# WKB exponent of a trapezoidal gate barrier in direct tunnelling

## Barrier, conventions and result

An electron of charge $-q$, with $q>0$, crosses an oxide that fills $0<x<t$. Its momentum parallel to the interfaces is zero, so the problem is one-dimensional. The oxide contains no charge, so the field in it has a uniform magnitude $F$; its direction is such that the force on the electron points towards $+x$. The barrier height $\phi$ is the oxide band edge at $x=0^+$ minus the total energy of the electron. The band edge then lies above the electron energy by

$$U(x)-E=\phi-qFx,\qquad 0<x<t .$$

Direct tunnelling means $qFt<\phi$: the difference stays positive up to the far interface, and the barrier is a trapezoid.

With an effective mass $m$ in the oxide, the wave function obeys

$$\psi''=\kappa^2\psi,\qquad \kappa(x)=\frac{\sqrt{2m(\phi-qFx)}}{\hbar}.$$

Write $\kappa_0=\kappa(0)$ and $\kappa_t=\kappa(t)$. The electrodes have constant potentials, masses $m_1$ (left) and $m_2$ (right), and real wave numbers $k_1$ and $k_2$:

$$\psi=e^{ik_1x}+r\,e^{-ik_1x}\ (x<0),\qquad \psi=\tau\,e^{ik_2(x-t)}\ (x>t).$$

At each interface $\psi$ and $\psi'/\text{mass}$ are continuous. The transmission probability is the ratio of transmitted to incident current,

$$T=\frac{k_2/m_2}{k_1/m_1}\,|\tau|^2 .$$

The result to be derived is $T\sim e^{-B}$ with

$$\boxed{B=\frac{4\sqrt{2m}}{3\hbar qF}\left[\phi^{3/2}-(\phi-qFt)^{3/2}\right]}$$

The sign $\sim$ means that $\ln T/(-B)\to1$ in the semiclassical limit: $\hbar\to0$ at fixed $\phi$, $F$, $t$, masses and electrode kinetic energies. Both routes also deliver the prefactor, which stays finite in this limit.

## Route 1: WKB functions and the action integral

**Step 1: functions inside the barrier.** Put $\psi=e^{S}$. The wave equation becomes

$$S'^2+S''=\kappa^2 .$$

The leading balance is $S'=\pm\kappa$. Add a correction, $S'=\pm\kappa+\sigma$, and keep the terms of next order: $\pm2\kappa\sigma\pm\kappa'=0$, hence $\sigma=-\kappa'/(2\kappa)$. Integration gives the two WKB functions

$$u_\pm=\kappa^{-1/2}e^{\pm w(x)},\qquad w(x)=\int_0^x\kappa\,dx' .$$

**Step 2: error of these functions.** Differentiating $u_\pm$ twice gives

$$u_\pm''=\left[\kappa^2+\frac{3\kappa'^2}{4\kappa^2}-\frac{\kappa''}{2\kappa}\right]u_\pm .$$

For the linear barrier, $\kappa\kappa'=-mqF/\hbar^2$. Define

$$\varepsilon(x)=\frac{|\kappa'|}{2\kappa^2}=\frac{mqF}{2\hbar^2\kappa^3}.$$

Then $\kappa'=-2\varepsilon\kappa^2$ and $\kappa''=-4\varepsilon^2\kappa^3$, so the bracket equals $\kappa^2(1+5\varepsilon^2)$. The Liouville–Green theorem bounds the relative error of $u_\pm$ through the integral

$$\int_0^t5\varepsilon^2\kappa\,dx=\frac56(\varepsilon_t-\varepsilon_0),$$

where $\varepsilon_0$ and $\varepsilon_t$ are the values at the two interfaces. The error vanishes with this integral. Since $\kappa\propto1/\hbar$, the parameter $\varepsilon$ is proportional to $\hbar$ and the condition is met in the semiclassical limit.

**Step 3: matching.** Let $W=w(t)$ and write

$$\psi=\kappa^{-1/2}\left[C\,e^{-w}+D\,e^{w-W}\right].$$

The derivative is $\psi'=\kappa^{1/2}[-C\,e^{-w}+D\,e^{w-W}]$ after terms of relative order $\varepsilon$ are dropped. Introduce the dimensionless ratios

$$g_1=\frac{m k_1}{m_1\kappa_0},\qquad g_2=\frac{m k_2}{m_2\kappa_t}.$$

Continuity at $x=t$ reads

$$C e^{-W}+D=\kappa_t^{1/2}\tau,\qquad -C e^{-W}+D=ig_2\,\kappa_t^{1/2}\tau .$$

Subtraction and addition give

$$C=\tfrac12\kappa_t^{1/2}\tau\,e^{W}(1-ig_2),\qquad D=\tfrac12\kappa_t^{1/2}\tau\,(1+ig_2).$$

Continuity at $x=0$ reads

$$1+r=\kappa_0^{-1/2}(C+De^{-W}),\qquad ig_1(1-r)=\kappa_0^{-1/2}(-C+De^{-W}).$$

Divide the second equation by $ig_1$ and add it to the first. The reflection amplitude drops out:

$$2=\frac{\tau}{2}\sqrt{\frac{\kappa_t}{\kappa_0}}\left[e^{W}(1-ig_2)\left(1+\frac{i}{g_1}\right)+e^{-W}(1+ig_2)\left(1-\frac{i}{g_1}\right)\right].$$

The two products of brackets are complex conjugates and have equal modulus. The second term is therefore smaller than the first by the factor $e^{-2W}$, and it is dropped for $e^{-2W}\ll1$. Solving for $|\tau|^2$ and inserting it in $T$ yields

$$T\simeq P\,e^{-2W},\qquad P=\frac{16\,g_1g_2}{(1+g_1^2)(1+g_2^2)} .$$

Because $g/(1+g^2)\le\frac12$, the prefactor obeys $P\le4$. The ratios $g_1$ and $g_2$ do not depend on $\hbar$ when the kinetic energies are fixed, so $\ln P$ stays constant while $W$ grows as $1/\hbar$. The exponent is thus $B=2W$.

**Step 4: the integral.** Substitute $s=\phi-qFx$, so that $dx=-ds/(qF)$:

$$2W=\frac{2\sqrt{2m}}{\hbar}\int_0^t\sqrt{\phi-qFx}\,dx=\frac{2\sqrt{2m}}{\hbar qF}\int_{\phi-qFt}^{\phi}s^{1/2}\,ds .$$

The last integral is $\frac23[\phi^{3/2}-(\phi-qFt)^{3/2}]$, which gives the boxed exponent.

## Route 2: Airy functions and their asymptotic forms

This route solves the wave equation in the linear barrier first and takes the semiclassical limit at the end. No action integral is evaluated.

**Step 1: scaling.** Define

$$b=\left(\frac{2mqF}{\hbar^2}\right)^{1/3},\qquad z=b\left(\frac{\phi}{qF}-x\right).$$

Then $\kappa^2=b^2z$ and $d/dx=-b\,d/dz$, so the wave equation turns into Airy's equation $d^2\psi/dz^2=z\psi$. Its general solution is a combination of $\mathrm{Ai}(z)$ and $\mathrm{Bi}(z)$. The interfaces lie at

$$z_0=\frac{b\phi}{qF},\qquad z_t=\frac{b(\phi-qFt)}{qF},\qquad z_0>z_t>0 .$$

**Step 2: transfer from the far to the near interface.** Let $\dot\psi=d\psi/dz$. The Wronskian is $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$. Expressing the two coefficients through the values at $z_t$ gives

$$\psi(z_0)=\alpha\,\psi(z_t)+\beta\,\dot\psi(z_t),\qquad \dot\psi(z_0)=\gamma\,\psi(z_t)+\delta\,\dot\psi(z_t),$$

with

$$\begin{aligned}
\alpha&=\pi[\mathrm{Ai}(z_0)\mathrm{Bi}'(z_t)-\mathrm{Bi}(z_0)\mathrm{Ai}'(z_t)],\\
\beta&=\pi[\mathrm{Bi}(z_0)\mathrm{Ai}(z_t)-\mathrm{Ai}(z_0)\mathrm{Bi}(z_t)],\\
\gamma&=\pi[\mathrm{Ai}'(z_0)\mathrm{Bi}'(z_t)-\mathrm{Bi}'(z_0)\mathrm{Ai}'(z_t)],\\
\delta&=\pi[\mathrm{Bi}'(z_0)\mathrm{Ai}(z_t)-\mathrm{Ai}'(z_0)\mathrm{Bi}(z_t)].
\end{aligned}$$

**Step 3: transmission.** Let $h_j=mk_j/(m_jb)$ for $j=1,2$. The interface conditions are

$$\psi(z_t)=\tau,\quad \dot\psi(z_t)=-ih_2\tau,\quad \psi(z_0)=1+r,\quad \dot\psi(z_0)=-ih_1(1-r).$$

The last two combine to $2=\psi(z_0)+i\dot\psi(z_0)/h_1$. Inserting the transfer relations,

$$2=\tau\left[\alpha+\frac{h_2}{h_1}\delta+i\left(\frac{\gamma}{h_1}-h_2\beta\right)\right].$$

Since $T=(h_2/h_1)|\tau|^2$,

$$T=\frac{4h_1h_2}{(h_1\alpha+h_2\delta)^2+(\gamma-h_1h_2\beta)^2}.$$

No semiclassical approximation has entered up to this point.

**Step 4: large arguments.** As $\hbar\to0$, $b\propto\hbar^{-2/3}$ grows, and so do $z_0$ and $z_t$. With $\zeta=\frac23z^{3/2}$, the leading asymptotic forms are

$$\mathrm{Ai}\simeq\frac{e^{-\zeta}}{2\sqrt\pi\,z^{1/4}},\quad \mathrm{Ai}'\simeq-\frac{z^{1/4}e^{-\zeta}}{2\sqrt\pi},\quad \mathrm{Bi}\simeq\frac{e^{\zeta}}{\sqrt\pi\,z^{1/4}},\quad \mathrm{Bi}'\simeq\frac{z^{1/4}e^{\zeta}}{\sqrt\pi}.$$

Let $\Delta=\zeta_0-\zeta_t>0$. In each of the four coefficients the product with $\mathrm{Bi}$ or $\mathrm{Bi}'$ at $z_0$ exceeds the other by $e^{2\Delta}$. Keeping the larger product,

$$\alpha\simeq\tfrac12\left(\frac{z_t}{z_0}\right)^{1/4}e^{\Delta},\quad
\beta\simeq\frac{e^{\Delta}}{2(z_0z_t)^{1/4}},\quad
\gamma\simeq\tfrac12(z_0z_t)^{1/4}e^{\Delta},\quad
\delta\simeq\tfrac12\left(\frac{z_0}{z_t}\right)^{1/4}e^{\Delta}.$$

In the denominator of $T$ the cross terms $+2h_1h_2$ and $-2h_1h_2$ cancel. The remaining four terms factorise:

$$T\simeq\frac{16\,h_1h_2\,e^{-2\Delta}}{\sqrt{z_0z_t}\,(1+h_1^2/z_0)(1+h_2^2/z_t)} .$$

Because $\kappa_0=b\sqrt{z_0}$ and $\kappa_t=b\sqrt{z_t}$, one has $h_1/\sqrt{z_0}=g_1$ and $h_2/\sqrt{z_t}=g_2$. The prefactor is therefore the same $P$ as in Route 1.

**Step 5: the exponent.** From $b^{3/2}=\sqrt{2mqF}/\hbar$ follows

$$z_0^{3/2}=\frac{\sqrt{2m}}{\hbar qF}\,\phi^{3/2},\qquad z_t^{3/2}=\frac{\sqrt{2m}}{\hbar qF}\,(\phi-qFt)^{3/2}.$$

Hence $2\Delta=\frac43(z_0^{3/2}-z_t^{3/2})$ is the boxed $B$.

## Low field, mean barrier and thickness

Let $V=Ft$ be the voltage across the oxide and $\rho=qV/\phi$. The exponent takes the form

$$B=\frac43\,\kappa_0t\;\frac{1-(1-\rho)^{3/2}}{\rho}=2\kappa_0t\left[1-\frac{\rho}{4}+O(\rho^2)\right].$$

Three consequences follow.

- **Low field.** For $F\to0$ the exponent tends to $2\kappa_0t$, so the exponential tends to $\exp[-2t\sqrt{2m\phi}/\hbar]$, that of a rectangular barrier.
- **Mean barrier.** The mean of $\phi-qFx$ over the film is $\phi-qV/2$. The square root is concave, so the mean of the root cannot exceed the root of the mean. Therefore $B\le\bar B$, with $\bar B=2t\sqrt{2m(\phi-qV/2)}/\hbar$. Replacing the trapezoid by a rectangle of mean height overestimates the exponent when $F>0$.
- **Thickness.** At fixed $V$, $B$ is proportional to $t$, while $g_1$ and $g_2$ do not depend on $t$. The semiclassical $T$ falls by a factor of ten for each added thickness $t\ln10/B$.

## Worked example: a model gate oxide on a semiconductor channel

The film is 3 nm thick and carries 1 V, so $F$ is 0.333 V/nm. The model assumes $\phi$ = 2.5 eV and an oxide mass of 0.25 $m_e$, where $m_e$ is the free-electron mass. It also assumes a channel with mass 0.05 $m_e$ and kinetic energy 0.1 eV, and a gate with mass 1 $m_e$ and kinetic energy 5 eV. All results below belong to this model.

The decay constant falls from $\kappa_0$ = 4.05 nm⁻¹ at the channel to $\kappa_t$ = 3.14 nm⁻¹ at the gate. The boxed formula gives $B$ = 21.7, and $e^{-B}$ = 3.85 × 10⁻¹⁰.

The interface ratios are $g_1$ = 0.447 and $g_2$ = 0.913, which give $P$ = 2.97. The two levels of calculation compare as follows:

| Calculation | $T$ |
|---|---|
| Semiclassical, $P\,e^{-B}$ | 1.142 × 10⁻⁹ |
| Airy functions, Step 3 of Route 2 | 1.145 × 10⁻⁹ |

Their ratio is 0.9975. At fixed voltage, a further 0.319 nm of oxide lowers the semiclassical $T$ by a factor of ten.

With $\phi$, $m$ and $t$ held fixed, the oxide voltage changes the exponent and the WKB parameter at the gate interface:

| $V$ (V) | $F$ (V/nm) | $B$ | $\bar B$ | $\varepsilon_t$ |
|---|---|---|---|---|
| 0 | 0 | 24.3 | 24.3 | 0 |
| 0.5 | 0.167 | 23.0 | 23.1 | 0.00575 |
| 1 | 0.333 | 21.7 | 21.7 | 0.0177 |
| 2 | 0.667 | 18.4 | 18.8 | 0.184 |

From the first to the last row $B$ falls and $\varepsilon_t$ rises: a higher voltage opens the barrier and weakens the semiclassical condition at the gate interface.

Step 4 of Route 2, which replaces the Airy functions by their leading asymptotic forms, is tested in the figure: it shows $T$ before and after this replacement against the oxide voltage, with $t$ = 3 nm, $\phi$ = 2.5 eV, and the masses and electrode kinetic energies of the model held fixed. The two curves nearly coincide at the lower voltages and separate as $qV$ approaches $\phi$. There the semiclassical $T$ turns down, because $\kappa_t\to0$ makes $g_2$ grow and $P$ vanish, while the Airy result keeps rising.

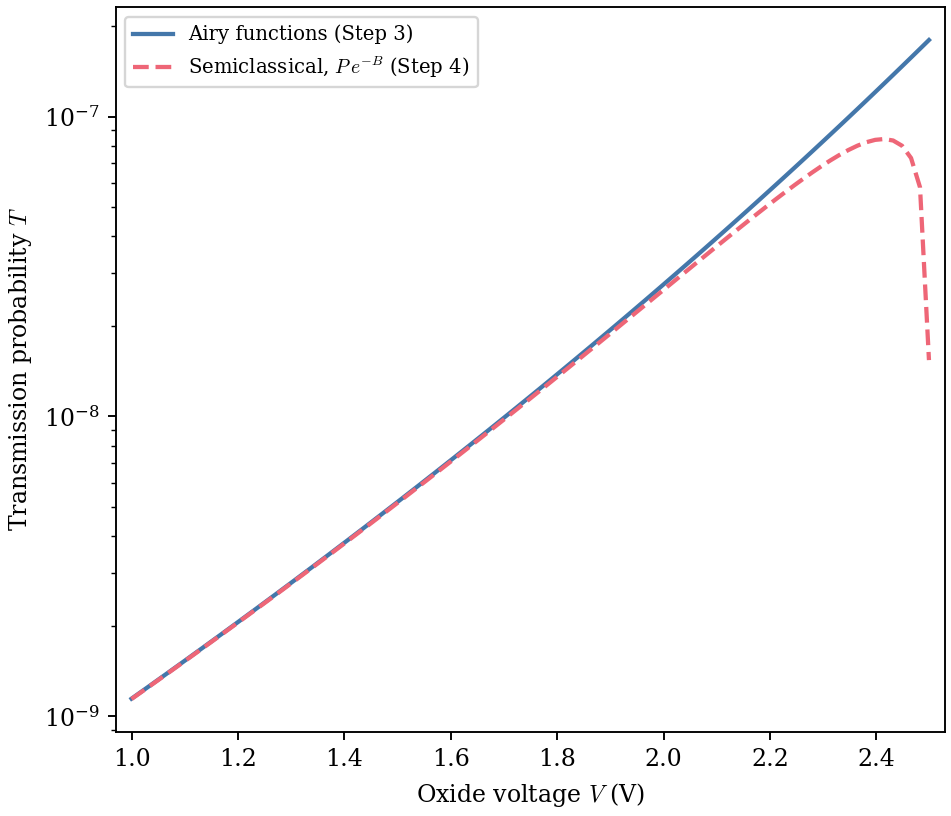

## What each route assumes

**Premises of both routes.** The electron keeps its energy and its zero parallel momentum. The oxide has one parabolic band with a constant mass $m$. Its band edge is linear, which leaves out oxide charge and image-force rounding. The interfaces are abrupt, the electrode wave numbers are real, and $qFt<\phi$.

**Route 1** assumes that $\kappa$ changes slowly, $\varepsilon\ll1$ throughout the film, and that the barrier is opaque, $e^{-2W}\ll1$. Because $\kappa$ is smallest at $x=t$, the first condition is hardest to meet there. The linear profile is used for the error estimate and for the integral in Step 4. The matching in Step 3 holds for any smooth positive $\kappa(x)$ that meets the Liouville–Green condition and has $|\kappa'|/(2\kappa^2)\ll1$ at both interfaces. For such a profile the exponent is $2\int_0^t\kappa\,dx$.

**Route 2** assumes the linear profile from its first step, since Airy's equation depends on it. Its transmission formula in Step 3 needs neither a slowly varying $\kappa$ nor an opaque barrier. These conditions enter in Step 4, as $\zeta_t\gg1$ for the asymptotic forms and $e^{-2\Delta}\ll1$ for the dropped products.

**Relation between the conditions.** From $\kappa=b\sqrt z$ follows $\varepsilon=1/(4z^{3/2})$, hence

$$\zeta_t=\frac{1}{6\,\varepsilon_t},\qquad \Delta=W .$$

The two routes thus reach the exponent under the same semiclassical conditions. As $qFt\to\phi$, $\zeta_t\to0$ and $\varepsilon_t\to\infty$. The boxed expression stays finite at that point, but neither derivation of its semiclassical form extends to it; the Airy formula for $T$ in Step 3 does.